# What wafer offset restores contrast when two mirror poles are exposed separately?

**Question.** I have a line-space layer with one pitch, 32 nm (the full period at wafer scale), printed with EUV dipole illumination. The thick mask puts a phase between the two diffraction orders that form the image. One pole gives fringes with phase $+\phi$, the mirror pole gives $-\phi$, and the summed image loses contrast. I want to expose the poles one after the other and move the wafer in between. For my model I take an assumed $\phi=$ 0.4 rad. How large should the move be? I have also seen a weighted formula for several pitches. Where does it come from, do its weights matter for my layer, and when can one offset repair every pitch? Two derivations that don't lean on each other would convince me.

---

**Answer.** For one pitch, move the wafer by $d=p\phi/\pi$ between the exposures. In your model this is 4.07 nm, and the weight cancels. For pitches $p_j$ with phases $\phi_j$ and positive weights $w_j$, the offset that minimises the weighted small-angle contrast loss is

$$
d_*=\frac{\sum_j w_j\phi_j/p_j}{\pi\sum_j w_j/p_j^2}.
$$

## Setup and signs

Let $X$ be the position in the frame of the projection optics and $x$ the position on the wafer. Pole A sends two orders to the wafer, with real amplitudes $a_0,a_1>0$ and a relative phase that includes the mask contribution. Their transverse wave numbers differ by $2\pi/p$, so the intensity is

$$
\left|a_0+a_1e^{i(2\pi X/p-\phi)}\right|^2=I_0\left[1+V\cos\left(\frac{2\pi X}{p}-\phi\right)\right],
$$

with $I_0=a_0^2+a_1^2$ and $V=2a_0a_1/I_0$. Mask and pole pair are taken to be symmetric under $X\to-X$. Pole B therefore gives the mirrored intensity, which has the same $I_0$ and $V$ and the phase $+\phi$ inside the cosine.

Place the wafer at $+d/2$ for pole A and at $-d/2$ for pole B. Then $X=x+d/2$ in the first exposure and $X=x-d/2$ in the second. The offset $d$ is the wafer position during A minus that during B. Both exposures have equal dose and the same focus, and their doses add.

Contrast means $(\max-\min)/(\max+\min)$ of the summed dose. The loss at pitch $p_j$ is measured relative to the single-pole contrast $V_j$:

$$
\ell_j=1-\frac{C_j}{V_j},\qquad L(d)=\sum_j w_j\ell_j .
$$

If you prefer to weight the absolute loss $V_j-C_j$, replace $w_j$ by $w_jV_j$ throughout.

## Derivation 1: add the fringes, then differentiate

For one pitch the summed dose is proportional to

$$
2+V\cos\left(\frac{2\pi x}{p}+\frac{\pi d}{p}-\phi\right)
+V\cos\left(\frac{2\pi x}{p}-\frac{\pi d}{p}+\phi\right).
$$

Define the residual angle $\psi=\phi-\pi d/p$. The two arguments are $2\pi x/p\mp\psi$, and the sum of the cosines is a product, so the dose is proportional to

$$
2\left[1+V\cos\psi\,\cos\frac{2\pi x}{p}\right].
$$

The contrast is therefore

$$
C(d)=V\left|\cos\left(\phi-\frac{\pi d}{p}\right)\right|.
$$

No small-angle step has been made so far. Without an offset, $C=V|\cos\phi|$. With $d=p\phi/\pi$, the residual angle is zero and $C=V$.

Now take several pitches, with $\psi_j=\phi_j-\pi d/p_j$. For small residual angles, $1-\cos\psi_j=\psi_j^2/2+O(\psi_j^4)$. To leading order the weighted loss is

$$
L(d)=\frac12\sum_j w_j\left(\phi_j-\frac{\pi d}{p_j}\right)^2 .
$$

Its derivative is

$$
L'(d)=-\pi\sum_j\frac{w_j}{p_j}\left(\phi_j-\frac{\pi d}{p_j}\right)
=-\pi\sum_j\frac{w_j\phi_j}{p_j}+\pi^2d\sum_j\frac{w_j}{p_j^2}.
$$

Setting this to zero gives $d_*$ as stated at the top. The second derivative, $\pi^2\sum_j w_j/p_j^2$, is positive, so the stationary point is the unique minimum of this quadratic loss.

## Derivation 2: compare displaced images, then take a weighted mean

This route uses neither the product formula nor a derivative with respect to $d$. It starts from the positions of the fringe crests on the wafer.

**Crest separation.** A crest of pole A lies at $X=p\phi/(2\pi)$, which is $x_A=p\phi/(2\pi)-d/2$ on the wafer. The corresponding crest of pole B lies at $x_B=-p\phi/(2\pi)+d/2$. Their separation is

$$
s=x_A-x_B=D-d,\qquad D=\frac{p\phi}{\pi}.
$$

Thus $D$ is the offset that brings these crests together.

**Energy lost from the modulation.** Let $f$ be the zero-mean sinusoidal part of one exposure, centred on a crest. The two recorded modulations are $f_A(x)=f(x-x_A)$ and $f_B(x)=f(x-x_B)$. Angle brackets denote the mean over one period. Since $\langle f_A^2\rangle=\langle f_B^2\rangle=\langle f^2\rangle$, the parallelogram law gives

$$
\left\langle\left(\frac{f_A+f_B}{2}\right)^2\right\rangle
=\langle f^2\rangle-\frac14\left\langle(f_A-f_B)^2\right\rangle .
$$

Measure position $y$ from the midpoint between the crests. For small $s$,

$$
f_A-f_B=f(y-s/2)-f(y+s/2)=-s\,f'(y)+O(s^3).
$$

The mean-square difference is thus $s^2\langle f'^2\rangle+O(s^4)$. Integration by parts over a period, with $f''=-(2\pi/p)^2f$, gives

$$
\langle f'^2\rangle=-\langle f f''\rangle=\left(\frac{2\pi}{p}\right)^2\langle f^2\rangle .
$$

The mean-square modulation is therefore reduced by the factor

$$
1-\frac{\pi^2s^2}{p^2}+O(s^4).
$$

The average of two sinusoids of equal period is again a sinusoid of that period, and its amplitude is proportional to its root-mean-square value. The displacement leaves the mean dose unchanged. The contrast is therefore reduced by the square root of this factor, and the relative loss is

$$
\ell=\frac{\pi^2s^2}{2p^2}+O(s^4).
$$

**The best common offset.** Each pitch asks for its own offset $D_j=p_j\phi_j/\pi$. With $b_j=w_j/p_j^2$, the weighted loss to leading order is

$$
L(d)=\frac{\pi^2}{2}\sum_j b_j(D_j-d)^2 .
$$

Let $\bar D=\sum_j b_jD_j/\sum_j b_j$. Write $D_j-d=(D_j-\bar D)+(\bar D-d)$ and expand the square. The cross term vanishes because $\sum_j b_j(D_j-\bar D)=0$, which leaves

$$
L(d)=\frac{\pi^2}{2}\left[\sum_j b_j(D_j-\bar D)^2+(d-\bar D)^2\sum_j b_j\right].
$$

The first term does not depend on $d$. The second is non-negative and vanishes at $d=\bar D$. Hence

$$
d_*=\bar D=\frac{\sum_j(w_j/p_j^2)(p_j\phi_j/\pi)}{\sum_j w_j/p_j^2}
=\frac{\sum_j w_j\phi_j/p_j}{\pi\sum_j w_j/p_j^2}.
$$

The optimum is a weighted mean of the individual offsets. The factor $1/p_j^2$ appears because a given crest separation costs more contrast at a smaller pitch.

## When one offset repairs every pitch

The last expression for $L$ has a minimum of zero precisely when all $D_j$ are equal. On the small-angle branch, complete recovery therefore requires the same product $p_j\phi_j$ at every pitch, and that product equals $\pi d$.

Fringe phases can also wrap. From the contrast law of the first derivation, $C_j=V_j$ holds if and only if $\phi_j-\pi d/p_j=m_j\pi$ for an integer $m_j$. The condition for complete recovery without the small-angle restriction is thus

$$
p_j(\phi_j-m_j\pi)=\pi d\quad\text{for all }j,
$$

for some choice of integers $m_j$. Equal products $p_j\phi_j$ are the case in which all $m_j$ can be zero.

## Your layer

With a single pitch, $w$ and one factor $1/p$ cancel:

$$
d_*=\frac{w\phi/p}{\pi w/p^2}=\frac{p\phi}{\pi}.
$$

For $p=$ 32 nm and the assumed phase of 0.4 rad, the wafer positions differ by 4.07 nm, or 2.04 nm to either side of the centre. Exposing both poles without an offset costs 7.89 % of the single-pole contrast. The offset recovers all of it in this model, since the contrast law gives $C=V$ at $\psi=0$ whatever the size of $\phi$.

To see the weights act, add a second pitch to the model, with an assumed value of 48 nm and an assumed phase of 0.2 rad. Take assumed weights of 2 for your pitch and 1 for the added one. The formula gives a common offset of 3.89 nm. The losses below come from $1-|\cos\psi_j|$.

| Pitch (nm) | Own best offset (nm) | Loss without offset (%) | Loss at common offset (%) |
|---|---|---|---|
| 32 | 4.07 | 7.89 | 0.0165 |
| 48 | 3.06 | 1.99 | 0.149 |

The two products $p_j\phi_j$ differ, so a loss remains at both pitches. Minimising the weighted loss with the full cosines changes the common offset by a relative amount of 2 × 10⁻⁵ in this example.

The relative contrast loss $1-|\cos\psi_j|$ is plotted against the wafer offset $d$ for both pitches, with the phases fixed at 0.4 rad for the 32 nm pitch and 0.2 rad for the 48 nm pitch, together with its mean under the weights 2 and 1. Each pitch has its minimum at its own best offset, and the weighted mean has its minimum between them, at 3.89 nm, closer to that of the smaller pitch.

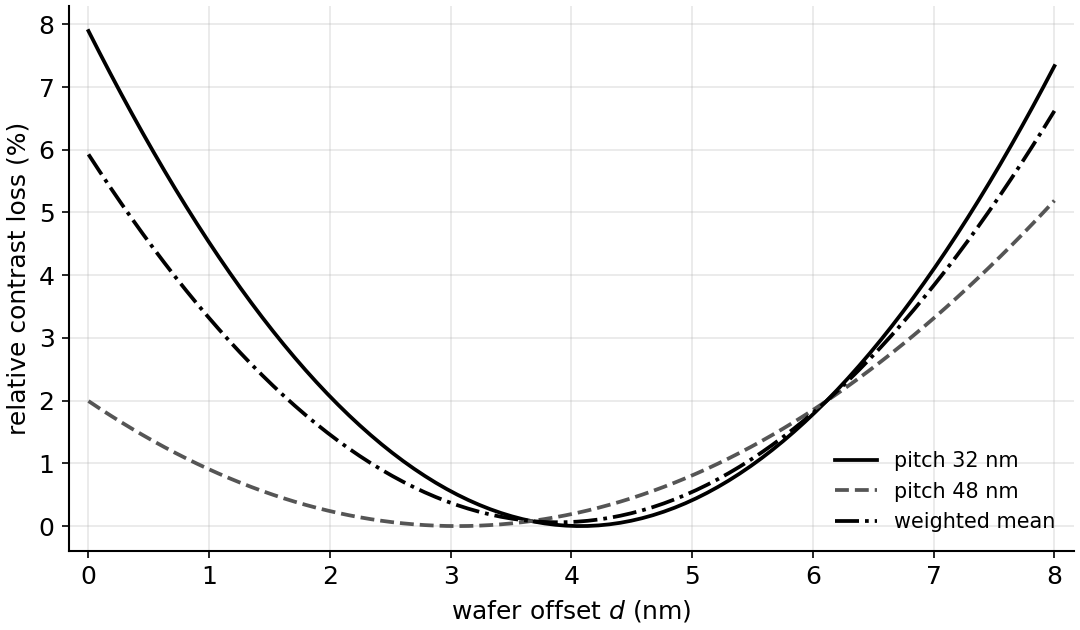

## What each route assumes

**Both routes** assume additive doses, equal exposure by the two poles, mirror symmetry, and one sinusoidal fringe pattern per pitch. The phases $\phi_j$ and weights $w_j$ are fixed while $d$ varies.

**Derivation 1** uses the sinusoidal form from the start. In return it gives the contrast for any residual angle. The small-angle assumption enters when the weighted loss is made quadratic, and it concerns $\psi_j$, not $\phi_j$. For a single pitch, $d=p\phi/\pi$ needs no small-angle assumption.

**Derivation 2** assumes a small crest separation, $\pi|s_j|/p_j\ll1$. Since $\psi_j=\pi s_j/p_j$, this is the same range as in the first route. Its energy balance holds for two displaced copies of any smooth periodic profile. The sinusoidal form enters through $f''=-(2\pi/p)^2f$ and through the step from root-mean-square modulation to contrast.